# Stress-free temperature shift from copper grain growth

A copper via in silicon has mean stress zero at a temperature $T_0$. Its grains then grow, their mean intercept rising from $L_0$ to $L$. The result to derive is

$$\varepsilon_g=\frac{2v}{3}\left(\frac1{L_0}-\frac1L\right),\qquad \Delta T_{\rm sf}=\frac{\varepsilon_g}{\alpha_{\rm Cu}-\alpha_{\rm Si}} .$$

**Conventions.**

- $v$ is the excess volume per unit boundary area: the extra volume compared with the same atoms in perfect lattice. It has the unit of length and keeps one value throughout.
- $L$ is the total length of randomly directed test lines divided by the number of boundaries they cross.
- $\varepsilon_g$ is the linear shrinkage of free copper, counted positive.
- $\alpha$ is a linear expansion coefficient, constant over the interval, with $\alpha_{\rm Cu}>\alpha_{\rm Si}$.
- Tensile stress is positive. "Stress" means an average over many grains.
- Strains and $v/L$ are small, and their products are dropped.

## Route A: count volume, then solve for the stress

### A1. From intercept to boundary area

Let $S$ be the boundary area per unit volume. Parallel test lines meet a patch in proportion to its projected area, so a patch whose normal makes an angle $\theta$ with the lines counts with weight $|\cos\theta|$.

**Stop and predict:** what is the mean weight when all directions are equally likely?

The mean over a hemisphere is

$$\langle|\cos\theta|\rangle=\int_0^{\pi/2}\cos\theta\,\sin\theta\,d\theta=\frac12 .$$

The number of crossings per unit length is therefore $1/L=S/2$, which gives $S=2/L$.

### A2. From area to shrinkage

Boundaries add a volume fraction $vS=2v/L$. Growth at a fixed number of atoms changes the volume by

$$\frac{\Delta V}{V}=-2v\left(\frac1{L_0}-\frac1L\right).$$

**Stop and predict:** which factor turns this into a linear strain?

For isotropic shrinkage, the volume strain is three times the linear strain. Dividing by 3 and reversing the sign gives

$$\varepsilon_g=\frac{2v}{3}\left(\frac1{L_0}-\frac1L\right).$$

### A3. The misfit

Relative to freely expanding silicon, the copper would like to have the strain

$$\varepsilon_m=(\alpha_{\rm Cu}-\alpha_{\rm Si})(T-T_0)-\varepsilon_g .$$

### A4. The stress in the via

Take a long cylinder of radius $a$, bonded to a much wider matrix. Both are isotropic and linearly elastic. Copper has Lamé constants $\lambda,\mu$, and the matrix has shear modulus $\mu_s$. Measure displacements from the freely expanded matrix, whose width holds the total axial strain at zero.

Inside the via the radial displacement is $u=er$. Outside it is $u=ea^2/r$, which satisfies radial equilibrium and decays with distance. The matrix then has radial stress $-2\mu_s e$ at $r=a$, so the interface pressure is $p=2\mu_s e$.

In the copper, the elastic strain is the total strain minus $\varepsilon_m$: it equals $e-\varepsilon_m$ in both transverse directions and $-\varepsilon_m$ along the axis. Hooke's law gives the radial stress

$$-p=2(\lambda+\mu)e-(3\lambda+2\mu)\varepsilon_m .$$

Inserting $p=2\mu_s e$ yields

$$e=\frac{(3\lambda+2\mu)\,\varepsilon_m}{2(\lambda+\mu+\mu_s)},\qquad
p=\frac{(3\lambda+2\mu)\,\mu_s\,\varepsilon_m}{\lambda+\mu+\mu_s}.$$

The axial stress is $2\lambda e-(3\lambda+2\mu)\varepsilon_m$, or

$$\sigma_{zz}=-\frac{(3\lambda+2\mu)(\mu+\mu_s)}{\lambda+\mu+\mu_s}\,\varepsilon_m .$$

**Stop and predict:** after growth, is the via in tension or compression at $T_0$?

At $T_0$ the misfit is $-\varepsilon_g$. With positive bulk and shear moduli, $\sigma_{zz}$ is positive and $p$ is negative: the via is in tension in every direction. Heating must cancel this tension.

Both stresses vanish when $\varepsilon_m=0$, hence at

$$T_{\rm sf}=T_0+\frac{\varepsilon_g}{\alpha_{\rm Cu}-\alpha_{\rm Si}} .$$

The moduli set the size of the stress and drop out of the temperature at which it is zero.

## Route B: follow a line, then refit the via

This route starts again from the definitions and uses neither $S$ nor a stress solution.

### B1. The opening seen by a test line

Picture each boundary as a gap of width $v$ between two pieces of perfect lattice, opened along the boundary normal. This gap has volume $v$ per unit area, as the definition requires. A line crossing at angle $\theta$ to the normal is lengthened by the component of the opening along the line, $v\cos\theta$.

**Stop and predict:** should $\cos\theta$ be averaged with the weight $\sin\theta$ alone?

No. The average runs over crossings, and a line meets a patch in proportion to its projected area. The normalised weight on $0\le\theta\le\pi/2$ is $2\cos\theta\sin\theta$, so

$$\langle\cos\theta\rangle_{\rm crossings}=\int_0^{\pi/2}2\cos^2\theta\,\sin\theta\,d\theta=\frac23 .$$

### B2. The shrinkage

A line has $1/L$ crossings per unit length, each adding $2v/3$ on average. Boundaries therefore add a linear strain $2v/(3L)$. Growth removes the difference between the initial and final values:

$$\varepsilon_g=\frac{2v}{3L_0}-\frac{2v}{3L}.$$

**Check with cubes.** Stack cubic grains of edge $d$. Along an edge direction there is one opening $v$ per length $d$, so the strain is $v/d$. A line with unit direction $(n_x,n_y,n_z)$ has $(|n_x|+|n_y|+|n_z|)/d$ crossings per unit length. Averaged over directions this is $3/(2d)$, so $L=2d/3$. The formula then gives $2v/(3L)=v/d$, as it should.

### B3. Take the via out and put it back

Imagine the copper removed from its hole, allowed to grow its grains, and brought to temperature $T$. A length $\ell$ that matched at $T_0$ becomes

$$\ell_{\rm Cu}=\ell\,[1+\alpha_{\rm Cu}(T-T_0)-\varepsilon_g],\qquad
\ell_{\rm hole}=\ell\,[1+\alpha_{\rm Si}(T-T_0)] .$$

**Stop and predict:** what must hold for the copper to go back without force?

The two lengths must be equal. Both free strains are isotropic, so one equality fits all directions:

$$(\alpha_{\rm Cu}-\alpha_{\rm Si})(T-T_0)=\varepsilon_g .$$

Refitting then adds no elastic energy. For a positive definite elastic energy each free part is at its minimum, and bonding the parts adds a constraint that they already meet. The refitted state is therefore the equilibrium state of the unloaded body. No force acts across the interface, so the mean stress in the copper is zero.

Conversely, zero stress leaves both materials at their free lengths. The bonded interface makes those lengths equal, so no other temperature qualifies. This gives the same shift, $\Delta T_{\rm sf}=\varepsilon_g/(\alpha_{\rm Cu}-\alpha_{\rm Si})$.

## Worked case: additive-rich copper

Consider a model fill of additive-rich copper with $L_0=$ 50 nm and initial stress-free temperature 293 K. The final intercept is assumed to be 500 nm and the excess volume 0.04 nm. The additives are assumed to leave $v$ unchanged and to cause no volume change of their own.

For copper, $\alpha_{\rm Cu}=$ 16.5 ppm/K is a compiled value at 293 K (Kaye and Laby Online, NPL). The matrix expansion is assumed to be 2.5 ppm/K.

**Stop and predict:** will the starting or the final grain size contribute more to the shrinkage?

The starting size does, because $1/L_0$ is larger than $1/L$. The results for this model are:

| Quantity | Value |
|---|---|
| Linear shrinkage $\varepsilon_g$ | 4.80 × 10⁻⁴ |
| Shift $\Delta T_{\rm sf}$ | 34.3 K |
| New stress-free temperature | 327 K |
| Shift in the limit $L\to\infty$ | 38.1 K |

The dropped products can be restored. With $S=2/L$ referred to the actual volume, the free length ratio is $s=[(1-2v/L_0)/(1-2v/L)]^{1/3}$. The fitting condition becomes $s(1+\alpha_{\rm Cu}\Delta T)=1+\alpha_{\rm Si}\Delta T$. Its solution is 34.3 K, within half a percent of the linear result for these inputs.

**Try it:** suppose the additives stop growth at $L=2L_0$. What fraction of the limiting shift remains?

Since $1/L_0-1/(2L_0)=1/(2L_0)$, the shift is half its limiting value.

Compared with its limit for $L\to\infty$, the shift at a finite final intercept $L$ is smaller, and the plot shows how the gap closes as the grains grow. Held fixed are $L_0=$ 50 nm, $v=$ 0.04 nm, and the expansion coefficients 16.5 ppm/K for copper and 2.5 ppm/K for the matrix. The curve crosses half the limit at $L=2L_0$ and rises ever more slowly beyond it.

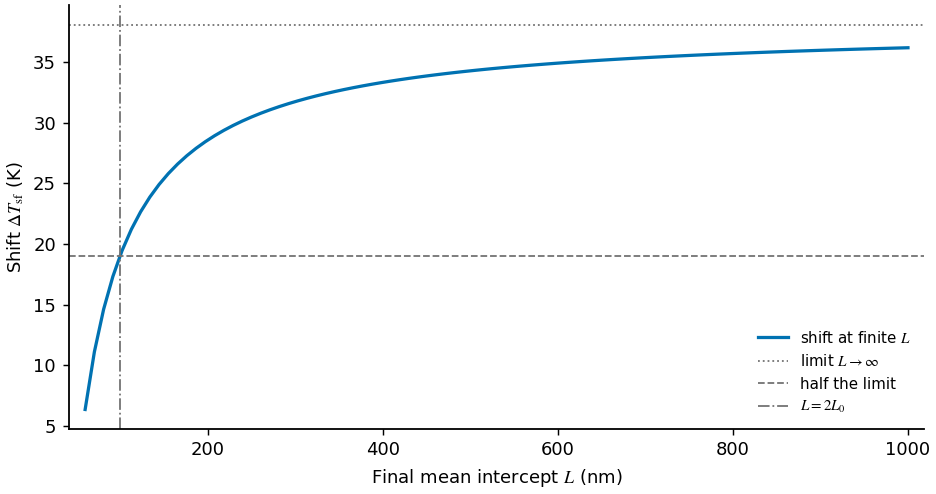

**Try it:** suppose instead that the excess volume changes from $v_0$ to $v_1$ during growth. What replaces $\varepsilon_g$?

Each state keeps its own boundary contribution, so

$$\varepsilon_g=\frac23\left(\frac{v_0}{L_0}-\frac{v_1}{L}\right).$$

The shift vanishes if $v_1/v_0=L/L_0$.

## What each route assumes

**Both routes** assume:

- boundary normals with no preferred direction, and a via containing many grains;
- small strains, constant expansion coefficients and uniform temperature;
- a perfect bond, no plastic flow or creep, and no volume change apart from that of the boundaries;
- zero mean elastic strain in the free copper, so that grain-to-grain stresses do not alter its average dimensions.

**Route A** also assumes:

- isotropic shrinkage, used when the volume strain is divided by 3;
- a long circular via in a much wider matrix, with isotropic linear elasticity and positive bulk and shear moduli in both.

In return it gives the sign and size of the stress at every temperature within these premises.

**Route B** also assumes:

- openings along the boundary normals, with any sliding parallel to the boundaries averaging to zero along a test line;
- a positive definite elastic energy and no external load.

It needs neither a circular via nor isotropic elastic constants, because it compares free lengths and does not calculate the stress away from the matching temperature.